SPEED OF THE THERMOCAPILLARY SURFACE LAYER IN A FLOATING MELT ZONE

Problem

A floating zone of melt is held between two coaxial solid rods. Its surface is hottest at the mid-plane and coldest at the two solid ends. The temperature difference ΔT between mid-plane and end acts along a surface length L. Surface tension falls with temperature, so the surface is pulled from hot to cold. Show that the speed scale of the resulting laminar boundary layer is

U* = [(γ_T ΔT)² / (ρ² ν L)]^(1/3),

find the numerical factor for a parabolic surface temperature, and evaluate the speeds for a model copper zone.

Premises and conventions

P1. The melt has constant density ρ and constant kinematic viscosity ν. Its dynamic viscosity is μ = ρν. The flow is steady and laminar.

P2. The surface is treated as flat, which presupposes a layer much thinner than the zone radius. The coordinate x runs along the surface from the hot mid-plane, x = 0, to the cold end, x = L. The coordinate y runs from the surface, y = 0, into the melt. The velocity components are u along x and v along y. The flow does not depend on the third coordinate, and forces are counted per unit width in that direction.

P3. The surface tension γ has a constant slope dγ/dT = −γ_T, with γ_T > 0.

P4. The surface temperature is prescribed: T = T_h − ΔT θ(x/L), with θ(0) = 0 and θ(1) = 1. It is symmetric about the mid-plane, so u = 0 at x = 0.

P5. The gas exerts no shear stress, and the surface has no mass of its own.

P6. Deep below the layer u tends to zero, and the reduced pressure p (pressure minus its hydrostatic part) does not vary with x. Buoyancy is left out.

P7. The layer is followed up to x = L. The turning of the flow at the solid end is not part of the model.

Step 1. Force balance at the surface

Take a strip of surface between x and x + dx. Surface tension pulls it in the +x direction with the net force γ(x + dx) − γ(x) = (dγ/dx) dx. The melt beneath exerts on it the force μ(∂u/∂y) dx, evaluated at y = 0 and counted positive along +x. This force is negative, a drag, where u decreases with depth. By P5 the two forces add to zero:

−μ ∂u/∂y = dγ/dx at y = 0. (1)

P3 and P4 give dγ/dx = −γ_T dT/dx = (γ_T ΔT/L) θ′(x/L), where the prime on θ is the derivative with respect to its argument. Hence

−μ ∂u/∂y = (γ_T ΔT/L) θ′(x/L) at y = 0. (2)

Where θ′ is positive, the stress drives melt towards the cold end, and u decreases with depth.

Step 2. Equations of motion

Conservation of volume and the two momentum equations read

∂u/∂x + ∂v/∂y = 0, (3)

u ∂u/∂x + v ∂u/∂y = −(1/ρ) ∂p/∂x + ν(∂²u/∂x² + ∂²u/∂y²), (4)

u ∂v/∂x + v ∂v/∂y = −(1/ρ) ∂p/∂y + ν(∂²v/∂x² + ∂²v/∂y²). (5)

No melt crosses the surface, so v = 0 at y = 0.

Step 3. The two scales

Let U* be the scale of u and δ the scale of the layer thickness. Two conditions fix them.

First, inertia and viscous diffusion across the layer have equal scales in (4): U*²/L = νU*/δ². This gives

δ = (νL/U*)^(1/2). (6)

Second, the viscous stress and the driving stress have equal scales in (2):

μU*/δ = γ_T ΔT/L. (7)

Insert (6) and μ = ρν into (7):

ρν U*^(3/2) / (νL)^(1/2) = γ_T ΔT/L.

Multiply by (νL)^(1/2)/(ρν):

U*^(3/2) = γ_T ΔT / [ρ (νL)^(1/2)].

Square both sides and take the cube root:

U* = [(γ_T ΔT)² / (ρ² ν L)]^(1/3). (8)

Putting (8) back into (6) gives the thickness scale:

δ = [ρν²L² / (γ_T ΔT)]^(1/3). (9)

Unit check: γ_T ΔT has the unit kg/s², so (γ_T ΔT/ρ)² has the unit m⁶/s⁴. Division by νL, in m³/s, leaves m³/s³, the cube of a speed.

Step 4. Why the speed is a pure number times U*

Write x = LX, y = δY, u = U*û, v = (U*δ/L)v̂ and p = ρU*²P, and set ε = δ/L. By (6), ε² = ν/(U*L). Equation (3) keeps its form:

∂û/∂X + ∂v̂/∂Y = 0. (10)

Division of (4) by U*²/L gives

û ∂û/∂X + v̂ ∂û/∂Y = −∂P/∂X + ∂²û/∂Y² + ε² ∂²û/∂X². (11)

Division of (5) by U*²/δ gives

ε²(û ∂v̂/∂X + v̂ ∂v̂/∂Y) = −∂P/∂Y + ε² ∂²v̂/∂Y² + ε⁴ ∂²v̂/∂X². (12)

By (7), the surface condition (2) becomes

−∂û/∂Y = θ′(X) at Y = 0. (13)

Now take the leading order for small ε. Equation (12) reduces to ∂P/∂Y = 0, so the pressure in the layer equals the pressure beneath it. By P6 that pressure does not vary with X, and ∂P/∂X vanishes. Equation (11) becomes

û ∂û/∂X + v̂ ∂û/∂Y = ∂²û/∂Y². (14)

Equations (10), (13) and (14), with v̂ = 0 at Y = 0, û = 0 at X = 0 and û → 0 at large Y, contain none of the quantities γ_T, ΔT, ρ, ν and L. A solution û therefore depends on X, Y and the shape θ. The surface speed at a given x/L is U* times a pure number set by that shape. This establishes (8) as the speed scale. The next step finds the number for one shape.

Step 5. Parabolic surface temperature

Choose θ = (x/L)², which is symmetric about the mid-plane. Then θ′ = 2x/L, and (2) becomes

−μ ∂u/∂y = 2γ_T ΔT x/L² at y = 0. (15)

The stress is proportional to x. This suggests the trial form

u = A x e^(−ky), with A > 0 and k > 0. (16)

Equation (3) requires ∂v/∂y = −A e^(−ky). Integration from the surface, where v = 0, gives

v = −(A/k)(1 − e^(−ky)). (17)

The negative sign means that melt rises from below to feed the layer.

Insert (16) and (17) into the left side of (4):

u ∂u/∂x = A² x e^(−2ky),

v ∂u/∂y = A² x (1 − e^(−ky)) e^(−ky) = A² x e^(−ky) − A² x e^(−2ky).

The terms in e^(−2ky) cancel, and the sum is A² x e^(−ky). On the right side ∂²u/∂x² = 0, because u is linear in x, and ν ∂²u/∂y² = νk² A x e^(−ky).

The pressure follows from (5). Since v depends on y alone, (5) reads v dv/dy = −(1/ρ) ∂p/∂y + ν d²v/dy². It is satisfied by p/ρ = ν dv/dy − v²/2 + constant. This pressure does not depend on x, so ∂p/∂x = 0. Equation (4) then holds at every x and y if

A = νk². (18)

The trial form thus satisfies (3), (4) and (5) in full, without the small-ε reduction of Step 4.

The surface condition fixes k. From (16), −μ ∂u/∂y = μAkx at y = 0. Comparison with (15) gives μAk = 2γ_T ΔT/L². With μ = ρν and (18),

k³ = 2γ_T ΔT / (ρν²L²). (19)

Comparison with (9) shows that k = 2^(1/3)/δ.

The surface speed is u(x, 0) = νk²x. At the cold end it is

U_end = νL k² = νL [2γ_T ΔT/(ρν²L²)]^(2/3).

The powers of ν combine to 1 − 4/3 = −1/3, and those of L do the same. Therefore

U_end = 2^(2/3) [(γ_T ΔT)²/(ρ²νL)]^(1/3) = 2^(2/3) U*. (20)

The surface speed grows linearly from zero, so its average over 0 ≤ x ≤ L is half the end value:

U_mean = 2^(−1/3) U*. (21)

The factors are 1.59 in (20) and 0.794 in (21). The scale U* lies between the average and the largest surface speed.

Step 6. Check by the momentum carried in the layer

With (3), the left side of (14), written in the original variables, is ∂(u²)/∂x + ∂(uv)/∂y. Integrate the layer equation over y from 0 to infinity. The product uv vanishes at the surface because v = 0 there, and at large depth because u → 0 while v stays finite. The viscous term gives −ν ∂u/∂y at y = 0, since ∂u/∂y vanishes at large depth. Multiplication by ρ and use of (1) give

d/dx ∫ρu² dy = dγ/dx. (22)

Integrate from x = 0, where u = 0, to x = L. The tension rises by γ_T ΔT over this length, so

∫ρu² dy = γ_T ΔT at x = L. (23)

This holds for any shape θ within the premises. For the solution of Step 5, the left side is ρU_end²/(2k). With U_end = νLk² it equals ρν²L²k³/2, and (19) turns this into γ_T ΔT. The prefactor in (20) passes the check.

Step 7. Uniform temperature gradient, by the integral balance

For θ = x/L the driving stress has the constant value τ = γ_T ΔT/L. An estimate of the prefactor follows from the trial profile u = S(x) e^(−y/d(x)), which is required to satisfy the surface condition and the integrated balance (22), but not (14) at each depth.

The surface condition gives μS/d = τ, so d = μS/τ. The integral of u² over depth is S²d/2. Integration of (22) from x = 0 gives ρS²d/2 = τx. Elimination of d yields

S³ = 2τ²x/(ρμ) = 2(γ_T ΔT)² x/(ρ²νL²). (24)

At x = L this is S = 2^(1/3) U*, with the factor 1.26. Since S is proportional to x^(1/3), its average over the length is 3/4 of the end value. The average is 0.945 U*. The change of temperature shape alters the factor and leaves the combination (8) in place.

Step 8. Dependence on the data

From (8), U* is proportional to (γ_T ΔT)^(2/3), to ρ^(−2/3), and to ν^(−1/3) and L^(−1/3). An eightfold temperature difference at fixed L raises the speed fourfold. An eightfold length at fixed ΔT halves it.

Step 9. Numerical illustration: model copper zone

The temperature difference is ΔT = 30 K, the surface length from mid-plane to end is L = 10 mm, and the zone radius is 10 mm. The melt is a model of liquid copper with these assumed properties:

assumed density ρ = 8000 kg/m³
assumed kinematic viscosity ν = 5 × 10⁻⁷ m²/s
assumed surface-tension slope γ_T = 2 × 10⁻⁴ N/(m K)

The speeds below belong to this model. The surface temperature is taken as parabolic, as in Step 5.

The tension difference along the surface is γ_T ΔT = 6 mN/m. Equation (8) gives the speed scale

U* = 4.83 cm/s,

and (9) gives the thickness scale

δ = 0.322 mm.

This thickness is less than a tenth of L and less than a tenth of the zone radius, in line with the thin-layer premise. The parameter dropped in Step 4 is ε² = 0.00104.

The surface speed at the cold end follows from (20):

U_end = 7.66 cm/s.

The average surface speed follows from (21):

U_mean = 3.83 cm/s.

The decay depth of the velocity is 1/k = 0.255 mm. As a check, the viscous stress at the cold end is μkU_end = 1.20 Pa, which equals the driving stress 2γ_T ΔT/L.

The surface speed climbs linearly towards the cold end for the parabolic temperature, while for the uniform gradient it rises steeply near the mid-plane and then flattens; both curves pass U* before the cold end. Plotted is the surface speed against x for the model copper zone, with ΔT = 30 K, L = 10 mm and the assumed melt properties held fixed. The curve for the uniform gradient is the integral-balance estimate (24).

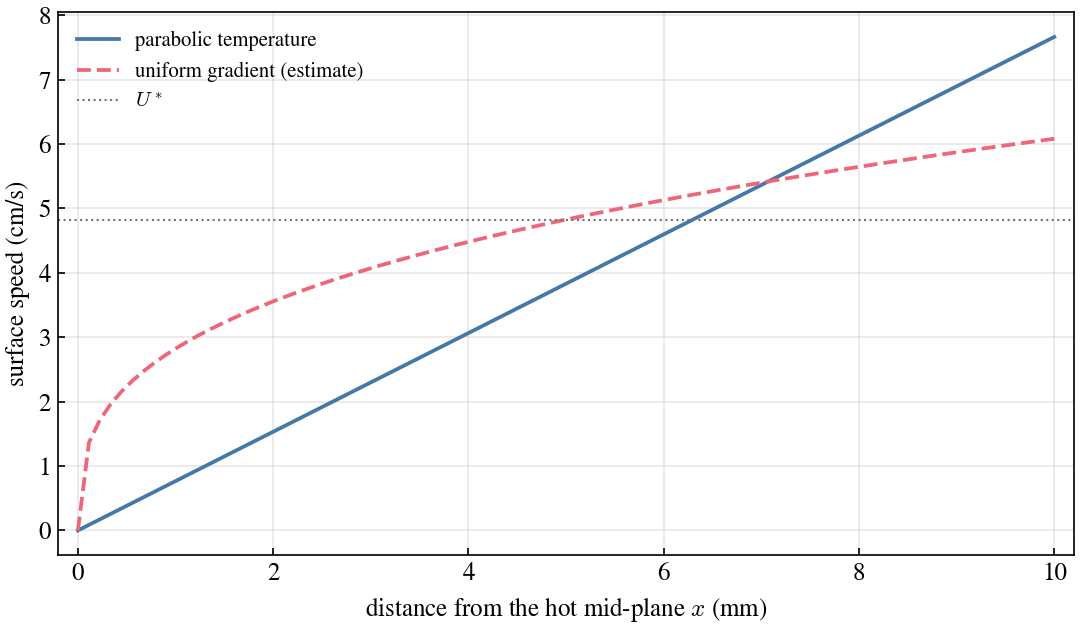

Answer: the speed scale of the model zone is U* = 4.83 cm/s, and its surface reaches 7.66 cm/s at the cold end.